## The low-frequency assumption in snap feedforward

Let a force $F$ act on a stage of mass $m$, and let $x$ be the displacement at the point of interest. With zero initial conditions and undamped modes, the open-loop response is

$$G(s)=\frac{x}{F}=\frac{1}{ms^2}+\sum_i\frac{c_i}{s^2+\omega_i^2}.$$

For a reference $r(t)$, snap feedforward applies $F=m\ddot r-m^2C\,r^{(4)}$ with $C=\sum_i c_i/\omega_i^2$. This force rests on the assumption that the reference is slow compared with the modes.

### Where the assumption enters

The inverse of the response is

$$\frac1G=\frac{ms^2}{1+ms^2\sum_i c_i/(s^2+\omega_i^2)}.$$

Snap feedforward replaces each modal term by its static compliance $c_i/\omega_i^2$ and then keeps the first two terms of the expansion in $s^2$. Both steps discard terms of order $s^6$.

### The first correction

Keep one more order in each mode, with $D=\sum_i c_i/\omega_i^4$:

$$\sum_i\frac{c_i}{s^2+\omega_i^2}=C-Ds^2+O(s^4).$$

Expanding the quotient gives

$$\frac1G=ms^2-m^2C\,s^4+\left(m^2D+m^3C^2\right)s^6+O(s^8).$$

The term in $D$ comes from the inertia of the modes, and the term in $C^2$ from the inversion itself. The first correction to the force is therefore $(m^2D+m^3C^2)\,r^{(6)}$. Without it, multiplying the snap feedforward force by $G$ leaves the displacement error

$$x-r=-\left(mD+m^2C^2\right)r^{(4)}+\dots$$

### One mode, harmonic reference

Take a single mode $\omega_1$ with $\kappa=mc_1>0$, and a reference acceleration $\ddot r=A\sin\Omega t$. Set $u=\Omega^2/\omega_1^2$ and consider the forced response, without free vibration. Substituting $s^2=-\Omega^2$ gives

$$\frac1G=-m\Omega^2\,\frac{1-u}{1-(1+\kappa)u}.$$

The expansion in $u$ converges for $(1+\kappa)u<1$, so its limit is $\omega_1/\sqrt{1+\kappa}$, which lies below the resonance. The displacement errors follow without truncation:

$$e_{\text{mass}}=\frac{\kappa}{1-u}\,\frac{A}{\omega_1^2}\sin\Omega t,\qquad
e_{\text{snap}}=(1+\kappa)u\,e_{\text{mass}}.$$

Within the convergence range, snap feedforward reduces the error by the factor $(1+\kappa)u$ and leaves its sign unchanged. Adding the sixth-derivative force multiplies the error by the same factor once more.

### Size for the wafer stage

The short-stroke stage has its first mode at 1000 Hz. The model assumes $\kappa=$ 0.5, an acceleration amplitude $A=$ 30 m/s² and a reference frequency $\Omega/2\pi=$ 100 Hz. The expansion then converges up to 816 Hz, and the reduction factor is $(1+\kappa)u=$ 0.0150.

| Feedforward force | Error amplitude (nm) |
|---|---|
| $m\ddot r$ | 384 |
| $m\ddot r-m^2C\,r^{(4)}$ | 5.76 |
| with the $r^{(6)}$ term added | 0.0864 |

The leading-order formula $\kappa(1+\kappa)A\Omega^2/\omega_1^4$ gives 5.70 nm for the second row; the full result is larger by the factor $1/(1-u)$. The missing force has a leading amplitude of $\kappa(1+\kappa)u^2=$ 7.50 × 10⁻⁵ times $mA$. At fixed $A$, the leading displacement error grows as $\Omega^2$, so doubling the reference frequency quadruples it.

The three error curves cross at a single point, at the convergence limit of 816 Hz: below it each added feedforward term reduces the error, and above it each one increases the error. The curves give the amplitude of the forced displacement error against the reference frequency $\Omega/2\pi$, with the mode at 1000 Hz, $\kappa=$ 0.5 and $A=$ 30 m/s² held fixed.

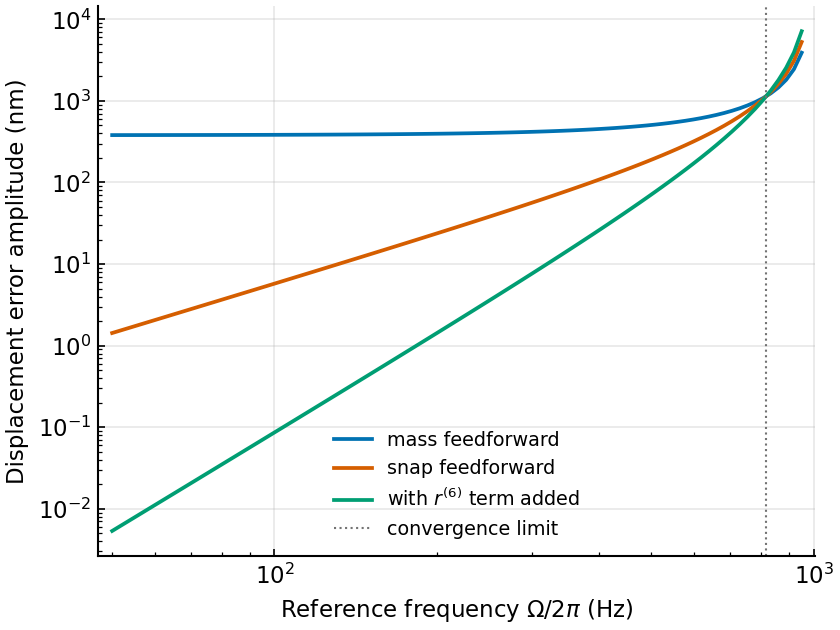

